Spatial low-pass law for thermal overlay correction: a two-mode model

**1. What I want to show**

Absorbed light heats a thin wafer in stripes, and the heated stripes push the pattern sideways. For an absorbed flux q cos(kx), the claim is a steady displacement u = U sin(kx) with

U = (1 + ν) α q / [k (K t k² + g)].

Here K is the thermal conductivity, t the thickness, α the linear expansion coefficient, ν the in-plane Poisson ratio and g the heat-loss coefficient per unit wafer area, summed over both faces. When K t k² dominates g, U falls as k⁻³.

One harmonic gives an amplitude but no exponent. Two harmonics, at k and 2k, give both. I therefore keep these two modes plus a uniform one, which carries the mean heating.

Premises:

- The temperature is uniform through the thickness. θ denotes its rise above the chuck temperature.
- The heat loss per area is gθ, and all coefficients are constant.
- The chuck takes up heat but exerts no in-plane traction. The wafer stays flat and its faces are stress-free.
- The flux depends on x alone. I treat an interior region as periodic in x and uniform along y, with no net in-plane force.
- The surface is (001), with x along [100] and y along [010]. Section 7 turns the stripes to [110].

**2. Heat: three decoupled equations**

The balance of lateral conduction, loss and absorption is

−K t θ″ + g θ = q₀ + q₁ cos(kx) + q₂ cos(2kx).

I insert θ = θ₀ + θ₁ cos(kx) + θ₂ cos(2kx). The second derivative multiplies the mode n by −n²k², so the modes do not mix:

θ₀ = q₀/g,
θ₁ = q₁/(K t k² + g),
θ₂ = q₂/(K t (2k)² + g).

These amplitudes satisfy the differential equation at every x. Keeping three modes has therefore cost nothing: the flux contains three harmonics, and the operator creates no others.

**3. Mechanics: minimise the elastic energy**

With zero stress normal to the faces, the cubic constants C₁₁ and C₁₂ reduce to the plane-stress stiffnesses

Q₁₁ = C₁₁ − C₁₂²/C₁₁,
Q₁₂ = C₁₂ − C₁₂²/C₁₁.

Their ratio defines the Poisson ratio for this orientation:

ν = Q₁₂/Q₁₁ = C₁₂/(C₁₁ + C₁₂).

The strain along y needs one thought. All strains are independent of y, and the shear strain vanishes by the mirror symmetry y → −y. Compatibility then demands ∂²ε_yy/∂x² = 0, so ε_yy is at most linear in x. Periodicity removes the linear part and leaves a constant e_y. A hot stripe thus cannot lengthen along y independently of its cold neighbour.

Along x, I write

u = e_x x + U₁ sin(kx) + U₂ sin(2kx),

so that

ε_xx = e_x + k U₁ cos(kx) + 2k U₂ cos(2kx).

The elastic strains are a = ε_xx − αθ and b = e_y − αθ. The energy per volume is

w = ½ Q₁₁ (a² + b²) + Q₁₂ a b.

Averaging over a period removes the products of different modes. The uniform mode contributes a positive quadratic form in e_x − αθ₀ and e_y − αθ₀. It is positive because Q₁₁ − Q₁₂ = C₁₁ − C₁₂ and Q₁₁ + Q₁₂ = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁ are both positive for the constants used below. Its minimum is e_x = e_y = αθ₀: free, stress-free expansion.

The mode n = 1 or 2 contributes

w_n = ¼ {Q₁₁ [(nkU_n − αθ_n)² + α²θ_n²] − 2 Q₁₂ (nkU_n − αθ_n) αθ_n}.

Setting ∂w_n/∂U_n = 0 gives

Q₁₁ (nkU_n − αθ_n) = Q₁₂ αθ_n,

and hence

U_n = (1 + ν) α θ_n/(nk).

The factor 1 + ν now has a clear origin. The modulated part of the expansion is blocked along y, and the Poisson effect sends part of it into x. The uniform mode is not blocked, so its strain is αθ₀ without that factor.

The stresses confirm the solution point by point. With the values above, σ_xx = Q₁₁ a + Q₁₂ b = 0 at every x. Along y there remains

σ_yy = −Q₁₁ (1 − ν²) α [θ₁ cos(kx) + θ₂ cos(2kx)].

Its average over a period is zero, as the absence of a net force requires. Hot stripes are under compression along y, and cold stripes under tension.

**4. The closed result**

Combining the two halves gives

U₁ = (1 + ν) α q₁/[k (K t k² + g)],
U₂ = (1 + ν) α q₂/[2k (K t (2k)² + g)].

Each line is the general law, evaluated at k and at 2k. The powers of k can be counted: lateral conduction supplies two, and the integration of strain to displacement supplies the third.

The sign also follows. For mode 1 alone, with positive q₁, the line x = 0 is a hot centre, and the displacement U₁ sin(kx) is positive just to its right and negative just to its left. Material moves away from the hot line. The displacement of this mode peaks a quarter wavelength from its flux peak.

**5. Numbers for a silicon wafer**

The wafer is 775 µm thick and the longer correction wavelength is 20 mm. For silicon I use these compiled values as constants:

- K = 130 W/(m K) (Ioffe Institute)
- α = 2.6 ppm/K at 293 K (Kaye and Laby Online)
- C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018)

The elastic constants give ν = 0.279. For the weak chuck contact I take an assumed g = 100 W/(m² K). The temperatures and displacements below are therefore those of this model contact.

The comparison between conduction and loss is carried by one dimensionless number,

B = K t k²/g.

Here K t k² = 9940 W/(m² K), so B = 99.4. Lateral conduction is the larger term.

I drive both modes with the same flux amplitude, q₁ = q₂ = 1000 W/m²:

Mode 1
wavelength: 20 mm
temperature amplitude θ₁: 0.0996 K
displacement amplitude U₁: 1.05 nm

Mode 2
wavelength: 10 mm
temperature amplitude θ₂: 0.0251 K
displacement amplitude U₂: 0.133 nm

The amplitude of the stress σ_yy in mode 1 is 3.37 × 10⁴ Pa.

Dropping g from the law would give (1 + ν) α q₁/(K t k³) = 1.06 nm for mode 1. The ratio of the full amplitude to this cubic form is B/(1 + B) = 0.9900. The loss thus lowers the first amplitude by 0.996 percent relative to the pure k⁻³ expression.

**6. Reading the exponent from two modes**

For equal fluxes the common factors cancel:

U₂/U₁ = (1 + B)/[2 (1 + 4B)].

This ratio tends to 1/8 for large B and to 1/2 for small B. The first limit is the k⁻³ law across one octave, and the second is a k⁻¹ law. For the present wafer the ratio is 0.1259.

I define an octave exponent by U₂/U₁ = 2^(−p), which gives

p = 1 + log₂[(1 + 4B)/(1 + B)].

Its value is 2.989.

The general law has a local exponent at each k:

s(k) = −d ln U/d ln k = 3 − 2/(1 + K t k²/g).

At the two modes it equals 2.980 and 2.995. The two-mode exponent p lies between them, and the reason is simple: p is the average of s over ln k from k to 2k. The small model therefore measures the slope of the general law averaged over an octave, and this holds for every positive B.

The local exponent rises steadily from 1 to 3 as k increases. It equals 2 where K t k² = g, that is, at the wavelength

λ_c = 2π √(K t/g).

For the assumed contact, λ_c = 199 mm. Both correction wavelengths are shorter than λ_c, so both sit on the conduction side of the crossover.

The wavelength λ = 2π/k is varied in the plot of the displacement amplitude U, with the flux amplitude held at 1000 W/m², the thickness at 775 µm and the contact at g = 100 W/(m² K). The full law follows the k⁻³ line at short wavelengths and bends over to the k⁻¹ line at long ones. The two limiting lines cross at λ_c, where the full amplitude is half of either.

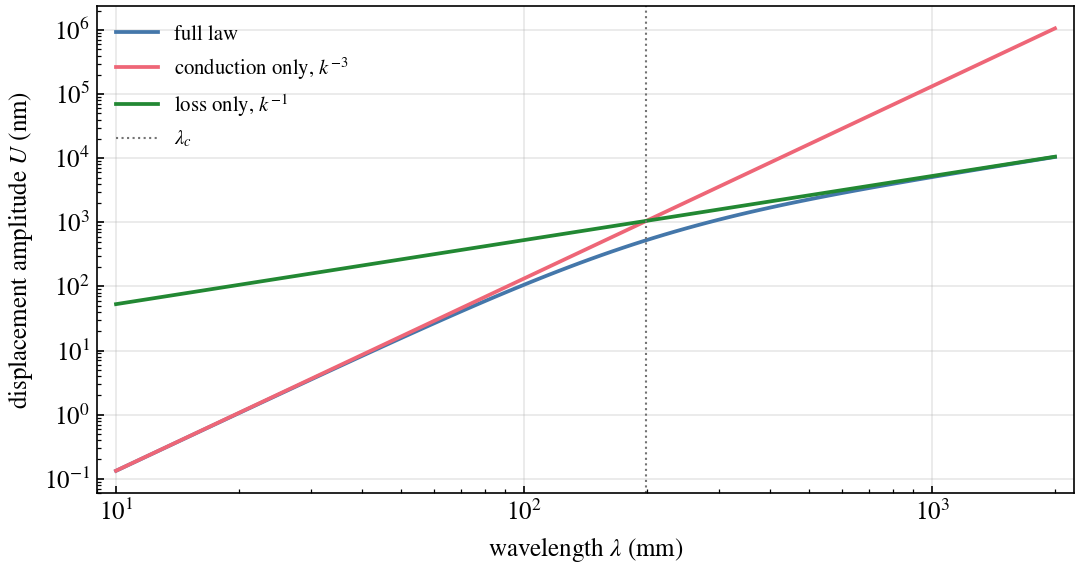

The comparison with an arbitrary flux needs one more step. A line source of unit strength at x = 0 produces the temperature

H(x) = exp(−κ|x|)/(2κ K t), with κ = √(g/(K t)).

It decays on both sides, and its slope jumps by −1/(K t) at the source, as the heat balance requires. Superposing such sources with the weight q cos(kx) gives cos(kx) times

2q ∫₀^∞ H(s) cos(ks) ds = q/[K t (k² + κ²)] = q/(K t k² + g).

This is the mode result again, now obtained in real space for any k. Since the equations are linear, a flux that is a sum of harmonics gives the sum of their displacements, each weighted by the same law. The two-mode model is this general statement restricted to two terms of the sum.

**7. Turning the stripes to [110]**

Silicon is cubic, so α and K are the same in every direction, but the elastic response is not. With x along [110], a normal strain pair (a, b) becomes, in the cube axes, two equal normal strains (a + b)/2 and a shear of magnitude |a − b|. The energy keeps its form with

Q₁₁′ = ½ (Q₁₁ + Q₁₂) + C₄₄,
Q₁₂′ = ½ (Q₁₁ + Q₁₂) − C₄₄.

The mirror symmetry y → −y survives for this direction, so the argument of section 3 carries over with ν′ = Q₁₂′/Q₁₁′. With C₄₄ = 79.51 GPa (Oses 2018) I find ν′ = 0.0625. The first displacement amplitude changes from 1.05 nm to 0.875 nm at the same flux. The temperature amplitudes do not change, because K is isotropic. The ratio U₂/U₁ and the exponent p do not change, because the Poisson ratio enters both displacement amplitudes through the same factor.

**8. Running the model backwards**

I return to stripes with x along [100]. Suppose the pattern has the displacement error

D sin(kx) + D sin(2kx), with D = 0.2 nm.

Cancelling it requires the opposite thermal displacement, so the modulated flux is −f₁ cos(kx) − f₂ cos(2kx), with

f₁ = D k (K t k² + g)/[(1 + ν) α],
f₂ = 2 D k (K t (2k)² + g)/[(1 + ν) α].

The values are f₁ = 190 W/m² and f₂ = 1510 W/m². Equal corrections cost unequal fluxes: the shorter wavelength needs 7.94 times as much. This is the low-pass law seen from the side of the heater.

An absorbed flux cannot be negative, so a uniform part q₀ is needed. The modulation is lowest at x = 0, where both cosines equal 1. The smallest permitted offset is therefore q₀ = f₁ + f₂. It heats the wafer uniformly by

θ₀ = (f₁ + f₂)/g = 3 D k (1 + 3B)/[(1 + ν) α].

For the model contact this is 17.0 K. The associated uniform strain stretches one period of length λ = 2π/k by

αθ₀λ = 6π D (1 + 3B)/(1 + ν),

which is 883 nm. The expansion coefficient has cancelled: a larger α reduces the flux needed and increases the stretch per degree by the same factor. This stretch is a pure magnification, equal in x and y, and has to be removed separately from the two sinusoidal errors.

The contact acts very differently on the two parts. As g tends to zero, f₁ and f₂ approach finite values, while θ₀ grows without limit. In the other direction, I can make the contact ten times stronger and keep D fixed. Then f₁ rises by a factor of 1.09 and f₂ by a factor of 1.02, but the uniform heating drops from 17.0 K to 1.75 K. In the conduction regime, the contact coefficient chiefly sets the mean temperature, whereas K t k² sets the flux that each correction needs.

**9. Summary of the comparison**

- Amplitude: the mode solution satisfies the heat equation and the force balance at every point, and equals the general law at k and at 2k.
- Exponent: the octave value p = 2.989 is the average of the general local slope between the two wavenumbers. It tends to 3 as B grows.
- Prefactor: 1 + ν belongs to the modulated modes. The uniform mode expands freely with the factor 1.